# Settling and diffusion through a stagnant film

A small particle crosses a layer of still gas by two motions: it settles under its weight and it wanders by Brownian motion. Above a face-up surface both bring particles in. Below a face-down surface settling takes them away, and diffusion has to work against it. This page derives the deposition velocity for both orientations and applies it to model alumina particles below a face-down photomask.

With settling speed $v_s$, diffusion coefficient $D$, film thickness $\delta$ and diffusive velocity $v_D=D/\delta$, the result is

$$v_+=\frac{v_s}{1-e^{-v_s/v_D}}\quad\text{(face up)},\qquad v_-=\frac{v_s}{e^{v_s/v_D}-1}\quad\text{(face down)}.$$

The deposition velocity is the steady number of particles deposited per area and time, divided by the number concentration outside the film.

## 1. Premises and conventions

1. The surface is flat and horizontal. The gas film next to it is at rest, has thickness $\delta$, and is uniform along the surface, so the mean concentration $n$ depends on one coordinate $y$ and on time $t$.
2. The coordinate $y$ is the distance of a particle's centre from its position at contact. It increases from $y=0$ at contact to $y=\delta$ at the outer edge of the film, in both orientations.
3. The particles are equal spheres that move independently. Their weight, reduced by buoyancy, is the one external force. The drag is proportional to velocity, with the same mobility $B$ (velocity per force) throughout the film, and inertia is neglected.
4. The gas outside the film is well mixed and keeps $n(\delta)=n_0$.
5. Each particle that touches the surface stays there. The surface is thus a perfect sink, $n(0)=0$, and nothing is resuspended.

The flux $J$ is counted **positive toward the surface**. The signed velocity $u$ is the component of the settling velocity toward the surface:

- face up: $u=+v_s$;
- face down: $u=-v_s$.

One calculation with $u$ therefore covers both cases.

## 2. The flux equation

Settling contributes $un$ to the flux toward the surface. By Fick's law, diffusion runs from high to low concentration. If $n$ increases with $y$, the diffusive flux points toward the surface, so its contribution is $+D\,\partial n/\partial y$. Together,

$$J=un+D\frac{\partial n}{\partial y}.$$

Now take a thin slice between $y$ and $y+dy$. Particles enter it at $y+dy$ at the rate $J(y+dy)$ per area and leave it at $y$ at the rate $J(y)$. Conservation of particles gives

$$\frac{\partial n}{\partial t}=\frac{\partial J}{\partial y}=D\frac{\partial^2 n}{\partial y^2}+u\frac{\partial n}{\partial y}.$$

In the steady state the left side is zero. Then $J$ has the same value at every $y$, and the flux equation is a first-order differential equation with an unknown constant $J$. The two boundary conditions fix that constant and the constant of integration.

## 3. The steady solution

Multiply the flux equation by $e^{uy/D}$. The product rule turns the right side into one derivative:

$$D\frac{d}{dy}\left(n\,e^{uy/D}\right)=J\,e^{uy/D}.$$

Integrate from $0$ to $\delta$. The lower limit contributes nothing on the left because $n(0)=0$, and the upper limit contributes $n_0e^{u\delta/D}$:

$$D\,n_0\,e^{u\delta/D}=J\int_0^\delta e^{uy/D}\,dy.$$

Divide by $D\,J\,e^{u\delta/D}$ and replace $y$ by $\delta-y$ in the integral:

$$\frac{n_0}{J}=\frac1D\int_0^\delta e^{-uy/D}\,dy=\frac{1-e^{-u\delta/D}}{u}.$$

The left side is $1/v_d$, since $v_d=J/n_0$. With $u\delta/D=u/v_D$,

$$v_d=\frac{u}{1-e^{-u/v_D}}.$$

For the face-up surface, $u=v_s$ gives $v_+$ at once. For the face-down surface, $u=-v_s$ gives

$$v_-=\frac{-v_s}{1-e^{v_s/v_D}}=\frac{v_s}{e^{v_s/v_D}-1}.$$

Both formulas are now established. The integral also has a direct reading: $1/v_d$ is a resistance, and each slice of the film adds $e^{-uy/D}\,dy/D$ to it. Face down, the exponent is positive and the resistance grows exponentially with thickness.

### The concentration profile

Integrating from $0$ to a general $y$ instead gives $n=(J/u)(1-e^{-uy/D})$. Define the ratio of the two velocities and the scaled height,

$$P=\frac{v_s}{v_D}=\frac{v_s\delta}{D},\qquad s=\frac y\delta.$$

The profiles are then

$$\frac{n_+}{n_0}=\frac{1-e^{-Ps}}{1-e^{-P}},\qquad \frac{n_-}{n_0}=\frac{e^{Ps}-1}{e^P-1}.$$

Halfway through the film, at $s=1/2$, the face-down profile has the value $1/(e^{P/2}+1)$. As $P$ grows, the film below a face-down surface is therefore depleted.

At the surface $n=0$, so the settling term $un$ vanishes there and $J=D\,n'(0)$ in both orientations. Gravity acts on the deposit by changing the slope of the profile at the surface.

## 4. What the formulas say

**Difference.** Since $1/(1-e^{-P})=e^P/(e^P-1)$,

$$v_+-v_-=v_s\,\frac{e^P-1}{e^P-1}=v_s.$$

**Ratio.** The same rewriting gives

$$\frac{v_-}{v_+}=e^{-P}.$$

Turning the surface over reduces the deposition velocity by the factor $e^{-P}$.

**Weak settling.** For small $P$, expand the exponentials:

$$v_\pm=v_D\left(1\pm\frac P2+\frac{P^2}{12}+\dots\right).$$

For $v_s\to0$ both velocities tend to $v_D$, as they must when up and down are equivalent.

**Strong settling.** For $P\to\infty$, $v_+/v_s\to1$, while $v_-/(v_se^{-P})\to1$. The face-up surface collects what falls on it. The face-down surface collects an exponentially small part.

**Bounds.** For $P>0$, $e^P-1>P$, hence $v_-<v_D$. Because $v_+=v_-+v_s$, it follows that $v_+<v_D+v_s$. Adding the two separate velocities thus overestimates face-up deposition.

**Sensitivity to the film.** At fixed $v_s$ and $D$, $P$ is proportional to $\delta$. Differentiating $\ln v_-=\ln v_s-\ln(e^P-1)$ gives

$$\frac{d\ln v_-}{d\ln\delta}=-\frac{P}{1-e^{-P}}=-\frac{v_+}{v_D}.$$

A small relative error in $\delta$ is multiplied by this number when it passes into $v_-$.

## 5. The exponent is an energy ratio

Let $\Delta\rho$ be the density of the particle minus that of the gas, $d$ the particle diameter and $g$ the acceleration of gravity. The effective weight is

$$F=\frac{\pi}{6}\,\Delta\rho\,d^3g.$$

Stokes drag with the slip correction factor $C_c$ and gas viscosity $\mu$ gives the mobility and the settling speed:

$$B=\frac{C_c}{3\pi\mu d},\qquad v_s=BF=\frac{\Delta\rho\,d^2g\,C_c}{18\mu}.$$

The diffusion coefficient follows from thermal equilibrium. In a closed column of gas at temperature $T$, the concentration at height $h$ follows the Boltzmann law $n\propto e^{-Fh/k_BT}$, and the net flux is zero. The upward diffusive flux is $-D\,dn/dh=DFn/(k_BT)$. It must balance the downward settling flux $BFn$, so

$$D=Bk_BT.$$

This is the Einstein relation. Dividing the two transport coefficients removes the mobility:

$$P=\frac{v_s\delta}{D}=\frac{F\delta}{k_BT}=\frac{\delta}{\ell},\qquad \ell=\frac{k_BT}{F}.$$

Thus $P$ is the work needed to lift a particle through the film, in units of $k_BT$. The length $\ell$ is the height over which that work equals $k_BT$. Two consequences follow:

- The factor $e^{-P}$ does not depend on viscosity or slip. These enter $v_-$ through the prefactor $v_s$.
- At fixed $\Delta\rho$, $T$ and $\delta$, $P$ grows as $d^3$. Doubling the diameter multiplies the exponent by eight.

## 6. How the steady state is reached

A count on a real time interval also contains the particles that land while the profile is still forming. Let $n_s(y)$ be the steady profile and $w=n-n_s$ the deviation from it. Both $n$ and $n_s$ satisfy the transport equation and the same boundary conditions, so

$$\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial y^2}+u\frac{\partial w}{\partial y},\qquad w(0,t)=w(\delta,t)=0.$$

### Relaxation rate

Write $w=e^{-uy/2D}\varphi$. Substitution cancels the first derivative and leaves

$$\frac{\partial\varphi}{\partial t}=D\frac{\partial^2\varphi}{\partial y^2}-\frac{u^2}{4D}\varphi.$$

With zero boundary values, $\varphi$ is a sum of the functions $\sin(k\pi y/\delta)$, $k=1,2,\dots$ Each decays exponentially at its own rate. The slowest rate belongs to $k=1$:

$$\lambda_1=\frac{\pi^2D}{\delta^2}+\frac{u^2}{4D}=\frac{D}{\delta^2}\left(\pi^2+\frac{P^2}{4}\right).$$

It depends on $u^2$ and is the same for both orientations.

### The start-up deposit

The excess flux onto the surface is $D\,\partial w/\partial y$ at $y=0$. Its time integral can be found without solving for $w$. Choose a weight $p(y)$ with

$$Dp''-up'=0,\qquad p(0)=1,\qquad p(\delta)=0.$$

Multiply the equation for $w$ by $p$, integrate over the film and integrate by parts. The terms containing $w$ at the boundaries vanish, and the remaining integral vanishes by the choice of $p$. What is left is

$$\frac{d}{dt}\int_0^\delta p\,w\,dy=\left[Dp\,\frac{\partial w}{\partial y}\right]_0^\delta=-D\left.\frac{\partial w}{\partial y}\right|_{y=0}.$$

Since $w\to0$ at long times, the total excess deposit per area is $\int_0^\delta p\,w(y,0)\,dy$.

Suppose the film starts uniformly filled, $n(y,0)=n_0$. For the face-down surface, $u=-v_s$, and

$$p=\frac{e^{P(1-s)}-1}{e^P-1},\qquad \frac{w(y,0)}{n_0}=\frac{e^P-e^{Ps}}{e^P-1}.$$

For the face-up surface these two functions change places, so their product is the same. With $dy=\delta\,ds$, the numerator of the integral is

$$\int_0^1\left(e^{2P-Ps}-2e^P+e^{Ps}\right)ds=\frac{e^{2P}-1}{P}-2e^P.$$

Dividing by $(e^P-1)^2$ gives the excess deposit per area, $n_0\delta\,G(P)$, with

$$G(P)=\frac1P\coth\frac P2-\frac{1}{2\sinh^2(P/2)}.$$

On an area $A$, the mean number deposited up to time $t$ is therefore

$$N_\pm(t)=A\,n_0\left[v_\pm t+\delta\,G(P)\right]-A\,R(t),$$

where $R(t)=\int_0^\delta p\,w(y,t)\,dy$ is the part of the excess still to come.

### A bound on the remainder

Face down, write $R=\int_0^\delta(p\,e^{Ps/2})\,\varphi\,dy$. The factor $p\,e^{Ps/2}$ falls from 1 to 0 across the film. The starting value $\varphi(y,0)=w(y,0)e^{-Ps/2}$ lies between 0 and $n_0$. The root of $\int\varphi^2dy$ decays at least as fast as $e^{-\lambda_1t}$, because every sine term does. The Cauchy–Schwarz inequality then gives

$$|R(t)|\le n_0\,\delta\,e^{-\lambda_1t}.$$

## 7. Illustration: model alumina particles below a photomask

A square photomask with sides of 150 mm hangs face down in air at 295 K. The air below it carries 1 particle per cm³, each with a diameter of 300 nm. The film is uniformly filled at the start, and the exposure lasts 3600 s. We take $g$ = 9.81 m/s².

The model needs four further parameters, all assumed:

| Assumed parameter | Value |
|---|---|
| density excess $\Delta\rho$ of the alumina sphere over air | 4000 kg/m³ |
| air viscosity $\mu$ | 1.8 × 10⁻⁵ Pa s |
| slip correction factor $C_c$ | 1.6 |
| film thickness $\delta$ | 50 µm |

The numbers below are results of this model.

**Step 1: the exponent.** The effective weight is $F$ = 5.55 × 10⁻¹⁶ N, and $k_BT$ = 4.07 × 10⁻²¹ J. Their ratio gives $\ell$ = 7.34 µm. The film is thicker than this length, and

$P=\delta/\ell$ = 6.81.

**Step 2: the two velocities.** The mobility gives

- $v_s$ = 17.4 µm/s;
- $D$ = 128 µm²/s;
- $v_D=D/\delta$ = 2.56 µm/s.

Their ratio $v_s/v_D$ reproduces $P$.

**Step 3: the deposition velocities.**

| Orientation | Deposition velocity |
|---|---|
| face down, $v_-$ | 0.0192 µm/s |
| face up, $v_+$ | 17.5 µm/s |

The ratio $v_-/v_+=e^{-P}$ is 0.00110. Halfway through the film below the mask, the steady concentration is 0.0321 of its outside value.

**Step 4: the count.** The steady term $A\,n_0v_-t$ gives 1.56 particles. The start-up term $A\,n_0\delta\,G(P)$ adds 0.163. The slowest relaxation rate is $\lambda_1$ = 1.10 s⁻¹, so $\lambda_1t$ = 3960. By the bound of section 6, the remainder is less than a millionth of the sum and can be dropped. The face-down mask collects on average

$N_-$ = 1.72 particles.

The same mask face up, with the same film, would collect $N_+$ = 1410 particles.

**Step 5: the role of the film.** The logarithmic sensitivity $d\ln v_-/d\ln\delta$ is −6.82. If the assumed thickness is changed to 40 µm, $v_-$ becomes 0.0754 µm/s, which is 3.92 times the earlier value. In this model, the face-down count therefore depends strongly on the film thickness, through the exponent $P=F\delta/(k_BT)$.

Step 5 is extended here to a range of film thicknesses: the plot shows both deposition velocities against $\delta$ for particles of 300 nm at 295 K, with $\Delta\rho$, $\mu$ and $C_c$ fixed at their assumed values. In thin films both curves lie close to the diffusive velocity $v_D$. As the film thickens, $v_+$ levels off at the settling speed $v_s$, while $v_-$ falls almost exponentially, far below $v_D$.

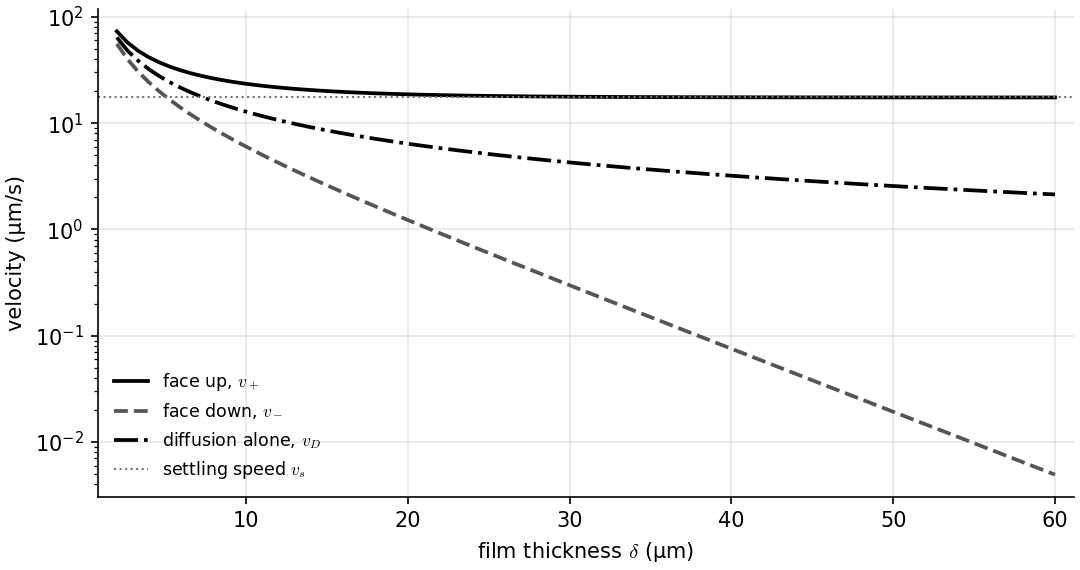

